\section{The Percus--Yevick structure factor of hard spheres}

\subsection{Premises and conventions}

Consider a homogeneous, isotropic classical fluid of identical spheres with number density $\rho$ and diameter $\sigma$. The pair potential $u(r)$ is infinite for $r<\sigma$ and zero for $r>\sigma$. The packing fraction, which is the number density times the volume of one sphere, is
\begin{equation}
\eta=\frac{\pi}{6}\rho\sigma^3 ,\qquad 0<\eta<1 .
\end{equation}

Let $g(r)$ be the pair distribution function, normalised so that $g\to1$ at large separation, and let $h=g-1$ be the total correlation function. The three-dimensional Fourier transform is $\hat f(k)=\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. For $N$ particles at positions $\mathbf r_j$ the structure factor at $\mathbf k\neq0$ is
\begin{equation}
S(k)=\frac1N\Bigl\langle\Bigl|\sum_{j}e^{-i\mathbf k\cdot\mathbf r_j}\Bigr|^2\Bigr\rangle
=1+\rho\,\hat h(k).
\label{eq:S}
\end{equation}
The terms with equal indices give the 1, and the pairs of different particles give $\rho\hat h$ in the limit of a large system. The symbol $S(0)$ denotes the limit $k\to0$.

The direct correlation function $c(r)$ is defined by the Ornstein--Zernike equation
\begin{equation}
h(r)=c(r)+\rho\int c(|\mathbf r-\mathbf r'|)\,h(r')\,d^3r' .
\label{eq:OZ}
\end{equation}
A second relation between $h$ and $c$ is needed to close the problem. Write $g=e^{-u/k_BT}y$, which defines $y$. The Percus--Yevick closure is the premise
\begin{equation}
c(r)=\bigl(e^{-u(r)/k_BT}-1\bigr)\,y(r).
\end{equation}
For $r>\sigma$ the Boltzmann factor is 1, so $c$ vanishes. For $r<\sigma$ it is 0, so $g$ vanishes. In the reduced distance $x=r/\sigma$ the problem is therefore
\begin{equation}
h(x)=-1\quad(x<1),\qquad c(x)=0\quad(x>1),
\label{eq:bc}
\end{equation}
together with Eq.~\eqref{eq:OZ}. The unknowns are $c$ inside the core and $h$ outside it. We seek a solution for which $h$ and $c$ are bounded and $x^2|h(x)|$ is integrable. The temperature has dropped out of Eq.~\eqref{eq:bc}, so the solution depends on $x$ and $\eta$ alone.

\subsection{Reduction to one dimension}

By the convolution theorem, Eq.~\eqref{eq:OZ} becomes $\hat h=\hat c+\rho\hat c\hat h$. This can be rearranged as
\begin{equation}
\bigl(1-\rho\hat c\bigr)\bigl(1+\rho\hat h\bigr)=1,
\qquad\text{hence}\qquad
S(k)=\frac{1}{1-\rho\hat c(k)} .
\label{eq:Sc}
\end{equation}

Let $q=k\sigma$. The angular integral of the Fourier transform, with $4\pi\rho\sigma^3=24\eta$, gives
\begin{equation}
\rho\hat c=\frac{24\eta}{q}\int_0^\infty x\,c(x)\sin(qx)\,dx ,
\label{eq:chat}
\end{equation}
and the same expression holds for $h$. Define the tail integrals
\begin{equation}
J(x)=\int_x^\infty s\,c(s)\,ds,\qquad K(x)=\int_x^\infty s\,h(s)\,ds ,
\end{equation}
so that $J'=-xc$ and $K'=-xh$. Integrate Eq.~\eqref{eq:chat} by parts. The boundary term $J(x)\sin(qx)/q$ vanishes at $x=0$ because of the sine, and at infinity because the tail integral vanishes there. What remains is a cosine transform, which is extended to the whole line by evenness:
\begin{equation}
\rho\hat c=12\eta\int_{-\infty}^{\infty}J(|x|)\,e^{iqx}dx,\qquad
\rho\hat h=12\eta\int_{-\infty}^{\infty}K(|x|)\,e^{iqx}dx .
\label{eq:1d}
\end{equation}
Both $J$ and $K$ are integrable, since $\int_0^\infty|K|\,dx\le\int_0^\infty s^2|h|\,ds$ and likewise for $J$. By Eq.~\eqref{eq:bc}, $J(x)=0$ for $x>1$.

\subsection{Factorisation}

Let $A(q)=1-\rho\hat c=1/S$. For real $q$ this function is real, even and continuous, and it tends to 1 as $|q|\to\infty$ by the Riemann--Lebesgue lemma. Equation~\eqref{eq:Sc} shows that it has no real zero, because $1+\rho\hat h$ is finite. Hence $A(q)>0$ on the whole real line, and its values lie in a closed interval of positive numbers. The Wiener--L\'evy theorem then states that $\ln A$ is the Fourier transform of an integrable function $\ell(x)$, which is real and even because $A$ is. Split this transform at the origin and set
\begin{equation}
W(q)=\exp\int_0^\infty \ell(x)\,e^{iqx}dx,\qquad A(q)=W(q)\,W(-q).
\label{eq:fact}
\end{equation}

The power series of the exponential consists of 1 and of transforms of repeated convolutions of a function that lives on $x>0$. Such convolutions also live on $x>0$. There is thus a real integrable function $w$ with
\begin{equation}
W(q)=1-12\eta\int_0^\infty w(x)\,e^{iqx}dx .
\label{eq:W}
\end{equation}
By the same argument with $-\ell$, the function $1/W(q)$ is 1 plus the transform of a function on $x>0$, and $1/W(-q)$ is 1 plus the transform of a function on $x<0$.

The range of $w$ is finite. To see this, write $W(q)=A(q)/W(-q)$. The factor $A$ is 1 plus the transform of a function on $[-1,1]$, and $1/W(-q)$ is 1 plus the transform of a function on $x<0$. Their product is 1 plus the transform of a function that vanishes for $x>1$. Since Fourier transforms of integrable functions are unique, $w(x)=0$ for $x>1$.

Two equations in real space follow. First, insert Eqs.~\eqref{eq:1d} and \eqref{eq:W} into $A(q)=W(q)W(-q)$ and compare the functions on $0<x<1$:
\begin{equation}
J(x)=w(x)-12\eta\int_0^{1-x}w(t+x)\,w(t)\,dt .
\label{eq:J}
\end{equation}
Second, write $W(q)\,(1+\rho\hat h)=1/W(-q)$. The right-hand side contributes nothing on $x>0$, so there
\begin{equation}
w(x)=K(x)-12\eta\int_0^1 w(s)\,K(|x-s|)\,ds .
\label{eq:K}
\end{equation}

\subsection{Solution inside the core}

Equation~\eqref{eq:K} contains the core condition. For $x<1$ we have $h=-1$ and $K'=x$, so $K(x)=K(0)+x^2/2$. If $0<x<1$ and $0<s<1$, then $|x-s|<1$, and every $K$ in Eq.~\eqref{eq:K} has this form:
\begin{equation}
w(x)=K(0)+\frac{x^2}{2}-12\eta\int_0^1 w(s)\Bigl[K(0)+\frac{(x-s)^2}{2}\Bigr]ds .
\end{equation}
The right-hand side is a quadratic polynomial in $x$. Expanding the square gives
\begin{equation}
w'(x)=ax+b,\qquad a=1-12\eta\int_0^1w\,ds,\qquad b=12\eta\int_0^1 s\,w\,ds .
\label{eq:ab}
\end{equation}

The constant of integration follows from continuity. The function $K$ is continuous and bounded, and its convolution with the integrable $w$ is continuous, so the right-hand side of Eq.~\eqref{eq:K} is continuous at $x=1$. Since $w=0$ for $x>1$, it follows that $w(1)=0$ and
\begin{equation}
w(x)=\frac a2\,(x^2-1)+b\,(x-1),\qquad 0<x<1 .
\label{eq:w}
\end{equation}
The two moments of this polynomial are
\begin{equation}
\int_0^1w\,dx=-\frac a3-\frac b2,\qquad \int_0^1x\,w\,dx=-\frac a8-\frac b6 .
\end{equation}
Substitution into Eq.~\eqref{eq:ab} yields two linear equations,
\begin{equation}
a=1+4\eta a+6\eta b,\qquad b=-\tfrac32\eta a-2\eta b .
\end{equation}
The second gives $b=-3\eta a/[2(1+2\eta)]$. Put this into the first and multiply by $1+2\eta$:
\begin{equation}
a\bigl[(1-4\eta)(1+2\eta)+9\eta^2\bigr]=1+2\eta .
\end{equation}
The bracket equals $1-2\eta+\eta^2=(1-\eta)^2$. Therefore
\begin{equation}
a=\frac{1+2\eta}{(1-\eta)^2},\qquad b=-\frac{3\eta}{2(1-\eta)^2},\qquad
a+b=\frac{1+\eta/2}{(1-\eta)^2}.
\label{eq:absol}
\end{equation}

\subsection{The direct correlation function}

Differentiate Eq.~\eqref{eq:J}. The moving upper limit contributes a term proportional to $w(1)=0$. With $J'=-xc$ the result is
\begin{equation}
x\,c(x)=-(ax+b)+12\eta\,I(x),\qquad
I(x)=\int_0^{1-x}\bigl[a(t+x)+b\bigr]w(t)\,dt .
\label{eq:xc}
\end{equation}
The integral $I$ is found from its second derivative and its initial values. One differentiation gives
\begin{equation}
I'(x)=a\int_0^{1-x}w(t)\,dt-(a+b)\,w(1-x).
\end{equation}
From Eq.~\eqref{eq:w}, $w(1-x)=\tfrac12ax^2-(a+b)x$. A second differentiation gives
\begin{align}
I''(x)&=-a\,w(1-x)-(a+b)\bigl[ax-(a+b)\bigr]\nonumber\\
&=(a+b)^2-\tfrac12a^2x^2 ,
\end{align}
where the terms linear in $x$ have cancelled.

For the initial values, Eq.~\eqref{eq:ab} supplies $12\eta\int_0^1w\,dt=1-a$ and $12\eta\int_0^1t\,w\,dt=b$. Hence
\begin{equation}
12\eta I(0)=ab+b(1-a)=b,\qquad 12\eta I'(0)=a(1-a).
\end{equation}
Two integrations of $I''$ now give
\begin{equation}
12\eta I(x)=b+a(1-a)x+6\eta(a+b)^2x^2-\tfrac12\eta a^2x^4 .
\end{equation}
In Eq.~\eqref{eq:xc} the constants $b$ cancel, and the linear terms combine to $-a^2x$. Division by $x$ yields the direct correlation function:
\begin{equation}
c(r)=-\lambda_1-6\eta\lambda_2\,\frac r\sigma-\frac{\eta}{2}\lambda_1\Bigl(\frac r\sigma\Bigr)^3
\quad(r<\sigma),\qquad c(r)=0\quad(r>\sigma),
\label{eq:c}
\end{equation}
\begin{equation}
\lambda_1=a^2=\frac{(1+2\eta)^2}{(1-\eta)^4},\qquad
\lambda_2=-(a+b)^2=-\frac{(1+\eta/2)^2}{(1-\eta)^4}.
\label{eq:lam}
\end{equation}

\subsection{Structure factor, long-wave limit and contact value}

Insert Eq.~\eqref{eq:c} into Eq.~\eqref{eq:chat}. The integrals of $x\sin qx$, $x^2\sin qx$ and $x^4\sin qx$ over $0<x<1$ follow by repeated integration by parts, and Eq.~\eqref{eq:Sc} becomes
\begin{align}
\frac1{S(k)}=1+24\eta\Bigl\{&\lambda_1\frac{\sin q-q\cos q}{q^3}
+6\eta\lambda_2\frac{2q\sin q-(q^2-2)\cos q-2}{q^4}\nonumber\\
&+\frac{\eta\lambda_1}{2}\,\frac{(4q^3-24q)\sin q-(q^4-12q^2+24)\cos q+24}{q^6}\Bigr\},
\label{eq:final}
\end{align}
with $q=k\sigma$. Since $w$ is real, $W(-q)$ is the complex conjugate of $W(q)$ for real $q$. Thus $1/S=|W(q)|^2$, an equivalent form of Eq.~\eqref{eq:final}.

In the long-wave limit Eqs.~\eqref{eq:W} and \eqref{eq:ab} give $W(0)=a$, so that
\begin{equation}
S(0)=\frac1{a^2}=\frac{(1-\eta)^4}{(1+2\eta)^2}.
\label{eq:S0}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{d\ln S(0)}{d\eta}=-\frac4{1-\eta}-\frac4{1+2\eta}<0 ,
\end{equation}
so $S(0)$ rises whenever the packing fraction falls. To first order in $\eta$, $S(0)=1-8\eta$. This agrees with Eq.~\eqref{eq:Sc} when $c=-1$ is placed in the core, because $\rho\hat c(0)$ is then $-4\pi\rho\sigma^3/3=-8\eta$.

The limit has a direct meaning for density fluctuations. In a large open volume with fluctuating particle number $N$, the definition of $g$ gives
\begin{equation}
\frac{\langle N^2\rangle-\langle N\rangle^2}{\langle N\rangle}=1+\rho\int h(r)\,d^3r=S(0).
\label{eq:fluct}
\end{equation}

The contact value follows from the jumps at $r=\sigma$. By Eq.~\eqref{eq:OZ}, $h-c$ is a convolution of a bounded function with an integrable one, and is therefore continuous. The jump of $h$ equals the jump of $c$, which means $g(\sigma^+)=-c(\sigma^-)$. Equations~\eqref{eq:c} and \eqref{eq:lam} then give
\begin{align}
g(\sigma^+)&=\lambda_1\Bigl(1+\frac\eta2\Bigr)+6\eta\lambda_2\nonumber\\
&=\frac{(1+\eta/2)\bigl[(1+2\eta)^2-6\eta(1+\eta/2)\bigr]}{(1-\eta)^4}
=\frac{1+\eta/2}{(1-\eta)^2},
\label{eq:contact}
\end{align}
since the square bracket equals $(1-\eta)^2$.

The Ornstein--Zernike equation at $r=0$ provides a check that does not use the factorisation. There the integrand contains $c(r')h(r')$, which vanishes outside the core and equals $-c(r')$ inside. The equation therefore demands
\begin{equation}
-1=c(0)-\rho\hat c(0).
\end{equation}
Equation~\eqref{eq:c} gives $c(0)=-\lambda_1$, and direct integration of the polynomial gives $\rho\hat c(0)=1-\lambda_1$, so the demand is met.

\subsection{Illustration: an expanded liquid metal}

Take a bulk melt of a model wiring metal and represent its atoms by hard spheres. The assumed number density of the dense melt is $\rho_0=0.075$~\AA$^{-3}$, and the assumed sphere diameter is $\sigma=2.25$~\AA. The melt is expanded until its density is $\rho=0.6\,\rho_0$. The diameter is assumed to stay the same, so $\eta$ is proportional to $\rho$.

The packing fraction falls from 0.447 to 0.268. For the expanded melt, Eq.~\eqref{eq:absol} gives $a=2.87$ and $b=-0.752$, and Eq.~\eqref{eq:lam} gives $\lambda_1=8.24$ and $\lambda_2=-4.49$. The long-wave limit is then $1/\lambda_1=0.121$. The maximum of $S$ is located numerically from Eq.~\eqref{eq:final} in the interval $5<k\sigma<8$; its position is called $k_p$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Dense melt & Expanded melt\\
\hline
$\rho$ (\AA$^{-3}$) & 0.075 & 0.0450\\
$\eta$ & 0.447 & 0.268\\
$S(0)$ & 0.0260 & 0.121\\
$g(\sigma^+)$ & 4.01 & 2.12\\
$k_p$ (\AA$^{-1}$) & 3.02 & 2.78\\
$S(k_p)$ & 2.48 & 1.41\\
\hline
\end{tabular}
\end{center}

Expansion raises $S(0)$ by a factor of 4.67. By Eq.~\eqref{eq:fluct}, the variance of the particle number per particle in a large open volume rises by the same factor. At the same time the maximum becomes lower and moves to smaller $k$. Its position changes by the factor 0.919, whereas a uniform stretching of all distances would change it by $(\rho/\rho_0)^{1/3}=0.843$. The smaller shift shows that the structure of this model is not merely rescaled: the mean spacing grows while the sphere diameter stays fixed.

The plot below shows $S(k)$ from Eq.~\eqref{eq:final} for the dense melt and for the melt expanded to $\rho=0.6\,\rho_0$, both with $\sigma=2.25$~\AA. Towards small $k$ the curve of the expanded melt lies above that of the dense melt, while its main peak is lower and sits at smaller $k$.

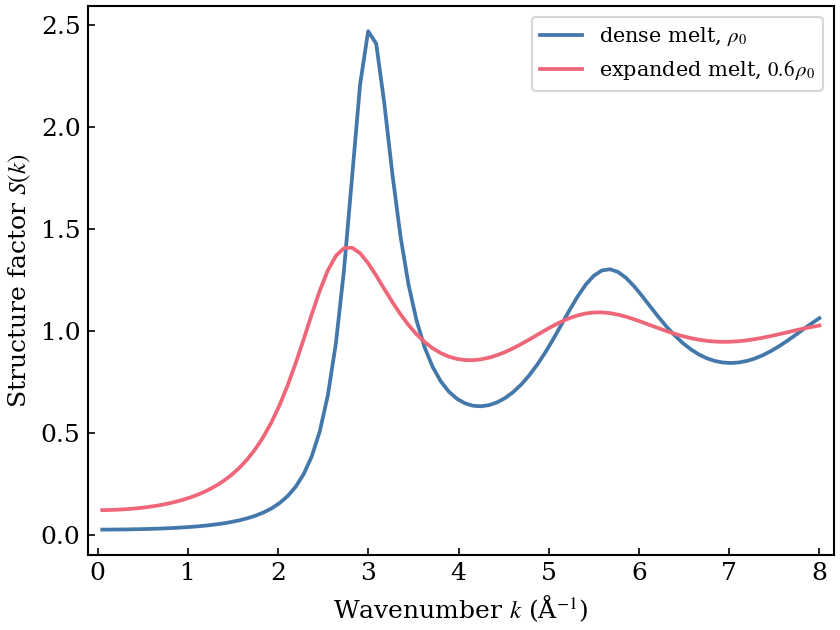

